# Which changes to a sinusoidal grating alter the evanescent decay above it?

**Question**

I have a sinusoidal photoresist grating with a pitch of 400 nm and a crest-to-trough depth of 100 nm. It is lit from air at normal incidence with a wavelength of 633 nm, and the electric field is parallel to the grooves. In the coordinate $u=z-a(x)$, where $z=a(x)$ is the resist surface, the field in the air obeys

$$(1+a'^2)F_{uu}-\left(a'\,\partial_x+\partial_x a'\right)F_u+F_{xx}+k^2F=0 .$$

The depth enters two of the coefficients. I want to know how the decay length of the first diffraction orders responds when I change one thing at a time:

1. the depth goes from 100 nm to 150 nm;
2. the wavelength rises by 5 %;
3. the pitch rises by 5 %;
4. the incident beam is tilted by 10°, and then by 45°;
5. the air is replaced by a transparent liquid with an assumed index of 1.3.

Can the sign and size of each effect be predicted from this equation?

---

**Answer**

Yes. The depth has no effect on the decay length, and the other changes act through two numbers: the wavenumber $k$ above the surface and the lateral wavenumber of the order. The reason is that the exponents in $u$ are the same as those over a flat surface.

## Conventions

The time factor is $e^{-i\omega t}$. The plane of incidence is perpendicular to the grooves, and $F$ is the electric field component along them. The surface is $a(x)=\tfrac h2\sin Kx$ with $K=2\pi/d$, where $d$ is the pitch and $h$ the depth. The medium above is uniform and lossless with index $n$, so $k=2\pi n/\lambda$ with $\lambda$ the vacuum wavelength. Air is modelled as $n=1$. For an angle of incidence $\theta$, the orders have

$$k_{xm}=k\sin\theta+mK,\qquad k_{zm}=\sqrt{k^2-k_{xm}^2},$$

with the root taken positive real or positive imaginary.

## Why the exponents ignore the profile

At fixed $z$, the chain rule turns $\partial_x$ into $\partial_x-a'\partial_u$, while $\partial_z$ becomes $\partial_u$. The Helmholtz equation therefore reads

$$\left(\partial_x-a'\partial_u\right)^2F+F_{uu}+k^2F=0,$$

and expanding the square gives your equation. None of its coefficients depends on $u$, so we can look for solutions $F=e^{iru}\varphi(x)$. Inserting this form and collecting terms gives

$$\left(-i\partial_x-r a'\right)^2\varphi=(k^2-r^2)\,\varphi .$$

Now write $\varphi=e^{ira(x)}\psi(x)$. The derivative of the phase cancels $ra'$, which leaves

$$-\psi''=(k^2-r^2)\,\psi .$$

The factor $e^{ira}$ has the period of the grating, so $\psi$ must satisfy the same Bloch condition as $\varphi$. Its solutions are the waves $e^{ik_{xm}x}$, or combinations of those that share the same $k_{xm}^2$. Hence

$$r=\pm k_{zm},\qquad F=e^{ik_{xm}x}\,e^{\pm ik_{zm}[u+a(x)]}.$$

The slope $a'$ changes the function $\varphi$ and leaves the exponent $r$ alone.

This can be checked by diagonalising $-i\partial_x-ra'$ in the harmonics $-9$ to $9$. Take a tilt of 10° and $r=k\cos\theta$. The eigenvalue belonging to $m=1$, in units of $K$, is 1.1097 at the first depth and 1.1097 at the second. The predicted value $k_{x1}/K$ is 1.1097.

## What decays, and over what length

Above the highest crest, the field can be expanded in the harmonics $e^{ik_{xm}x}$ at each height $z$. The Helmholtz equation then gives each coefficient the $z$-dependence $e^{\pm ik_{zm}z}$. For a diffracted order with imaginary $k_{zm}=i\kappa$, the decaying choice is $e^{-\kappa z}$. I call $L=1/\kappa$ the decay length of its amplitude.

At normal incidence the orders $\pm1$ share the value

$$\kappa=\sqrt{K^2-k^2},\qquad L=\frac{\lambda d}{2\pi\sqrt{\lambda^2-n^2d^2}} .$$

For your starting grating, $L$ is 82.1 nm.

The equation is linear and homogeneous, so it leaves the amplitude of each order open.  The predictions below therefore concern decay lengths and propagation directions, not diffraction efficiencies.

## Prediction by reasoning

Read $\kappa^2=K^2-k^2$ as a competition: the fine lateral pattern pushes the order towards decay, and the wavenumber of the medium pushes it towards propagation.

- **Greater depth.** Neither $K$ nor $k$ changes, so $L$ stays the same. Replacing the resist by one of another index also leaves $L$ unchanged, because that index does not enter the equation above the surface.
- **Longer wavelength.** $k$ falls, $\kappa$ rises, and $L$ becomes shorter.
- **Larger pitch.** $K$ falls, $\kappa$ falls, and $L$ becomes longer. For the same small fractional change, the pitch acts more strongly than the wavelength, because $K^2$ is the larger term. The ratio of the two effects is $K^2/k^2=\lambda^2/d^2$, here 2.50.
- **Small tilt.** The lateral wavenumber of order $-1$ shrinks in magnitude to $K-k\sin\theta$, so its $L$ grows. That of order $+1$ becomes $K+k\sin\theta$, so its $L$ shrinks. One decay length splits into two.
- **Liquid instead of air.** $k$ rises while $K$ stays fixed, so $L$ becomes longer.

## Prediction by calculation

Differentiating $\ln L$ at normal incidence and $n=1$ gives the first-order response:

$$\frac{\delta L}{L}\approx-\frac{d^2}{\lambda^2-d^2}\,\frac{\delta\lambda}{\lambda}+\frac{\lambda^2}{\lambda^2-d^2}\,\frac{\delta d}{d}+\frac{d^2}{\lambda^2-d^2}\,\delta n .$$

The coefficients of the wavelength and pitch terms add up to 1. Scaling wavelength and pitch together thus scales $L$ by the same factor, as it must when they are the two lengths in the formula.

For a small tilt, the orders $\mp1$ respond with opposite signs:

$$\frac{\delta L_{\mp1}}{L}\approx\pm\frac{\lambda d}{\lambda^2-d^2}\,\sin\theta .$$

The table sets these estimates beside the values from the full square root. Each row starts again from the original grating.

| Change | First-order change of $L$ (%) | Full change of $L$ (%) | New $L$ (nm) |
|---|---:|---:|---:|
| Depth to 150 nm | 0 | 0 | 82.1 |
| Wavelength +5 % | −3.32 | −2.95 | 79.7 |
| Pitch +5 % | 8.32 | 8.77 | 89.3 |
| Tilt 10°, order −1 | 18.3 | 23.6 | 102 |
| Tilt 10°, order +1 | −18.3 | −15.0 | 69.8 |
| Liquid of index 1.3 | 19.9 | 35.9 | 112 |

Every sign agrees with the reasoning. In every row with a nonzero effect, the full change lies above the first-order one: increases come out larger, and decreases come out smaller in magnitude.

This follows from the curvature of $L$. Its slopes at normal incidence are

$$\frac{\partial L}{\partial\lambda}=-\frac{n^2d^3}{2\pi(\lambda^2-n^2d^2)^{3/2}},\quad
\frac{\partial L}{\partial d}=\frac{\lambda^3}{2\pi(\lambda^2-n^2d^2)^{3/2}},\quad
\frac{\partial L}{\partial n}=\frac{n\lambda d^3}{2\pi(\lambda^2-n^2d^2)^{3/2}} .$$

Each slope increases with its own variable as long as $\lambda>nd$; the first does so by rising from negative values towards zero. For the tilt, put $v=|k_{xm}|$, so that $L=(v^2-k^2)^{-1/2}$. Then

$$\frac{d^2L}{dv^2}=\frac{2v^2+k^2}{(v^2-k^2)^{5/2}}>0,$$

and $v$ is linear in $\sin\theta$. In all these cases the curve lies above its tangent.

## The larger tilt changes the kind of wave

The first-order formula cannot describe the tilt of 45°, because the order $-1$ stops decaying on the way there. Its exponent reaches zero when $K-k\sin\theta=k$, that is, in air, at

$$\sin\theta_c=\frac{\lambda}{d}-1 .$$

For your grating, $\theta_c$ is 35.6°. As the tilt approaches this angle from below, $L_{-1}$ grows without bound.

How do the two decay lengths separate on the way to this threshold, and how well does the first-order formula follow them? The plot shows both orders in air for tilts up to just below $\theta_c$, with the pitch held at 400 nm and the wavelength at 633 nm. The full curve for order $-1$ turns sharply upwards and leaves its first-order estimate far below, while $L_{+1}$ keeps falling and stays above its estimate.

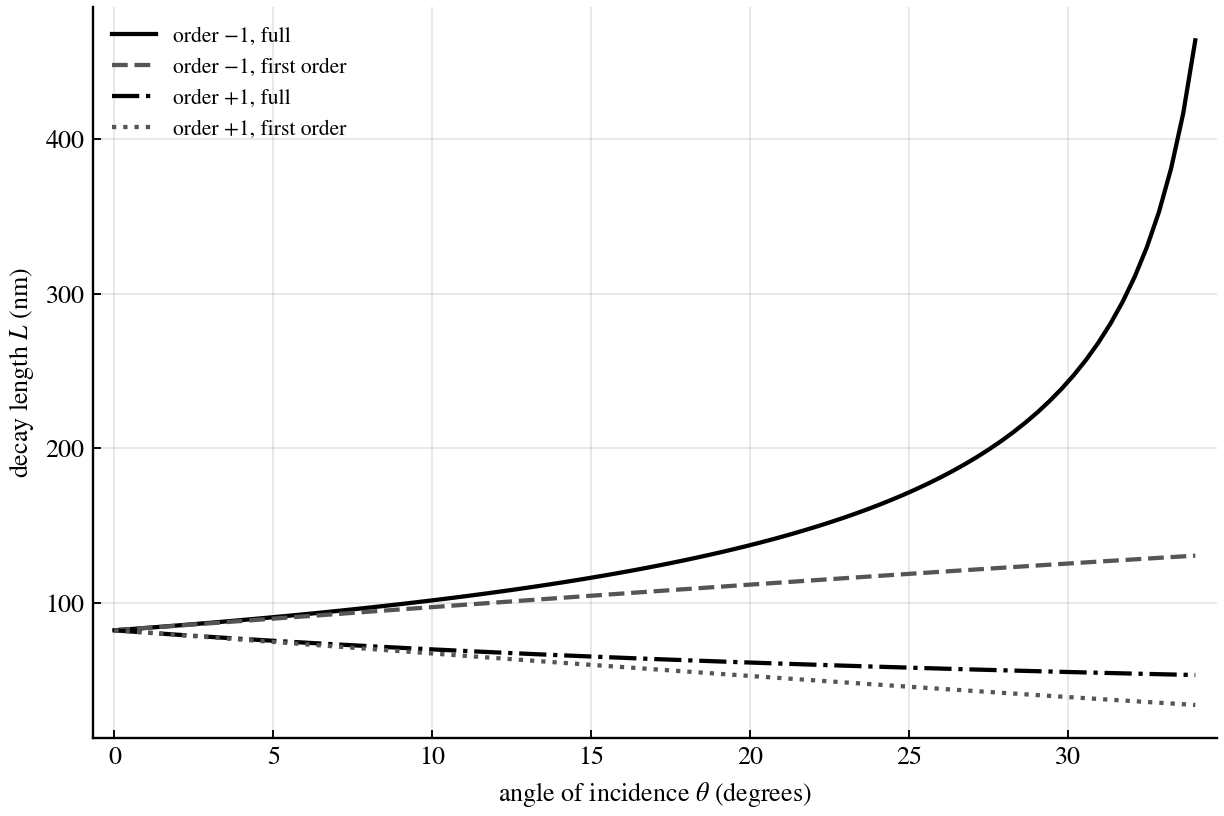

At 45° the exponent is real, with $k_{z,-1}/k$ equal to 0.483. The order now propagates at 61.1° from the normal, with its lateral wavevector opposite to that of the incident beam. Order $+1$ remains evanescent, since $K+k\sin\theta$ exceeds $k$.

The wavelength, the pitch and the index above the grating have thresholds of the same kind. At normal incidence the condition is $nd=\lambda$. With the original pitch and wavelength, this needs an index of 1.58 above the grating. The assumed liquid stays below that value, so the first orders still decay in it.

## Where the depth does appear

The depth changes how a decaying solution looks along a line of constant $u$. Apart from its lateral phase, the solution for order $\pm1$ is

$$e^{-\kappa u}\,e^{-\kappa a(x)} .$$

Along $u=0$, its magnitude at a trough exceeds that at a crest by the factor $e^{\kappa h}$. This factor rises from 3.38 at the first depth to 6.21 at the second.

The same change appears in the Fourier series. The harmonics of $e^{-\kappa a(x)}$ have magnitudes $I_n(\kappa h/2)$, where $I_n$ is the modified Bessel function and $n$ here counts harmonics. The ratio $I_1/I_0$ rises from 0.291 to 0.415.

So the depth in your coefficients is real, but it goes into the shape of $\varphi(x)$. At a fixed height $z=u+a(x)$, the factor becomes $e^{-\kappa z}$, and the depth drops out.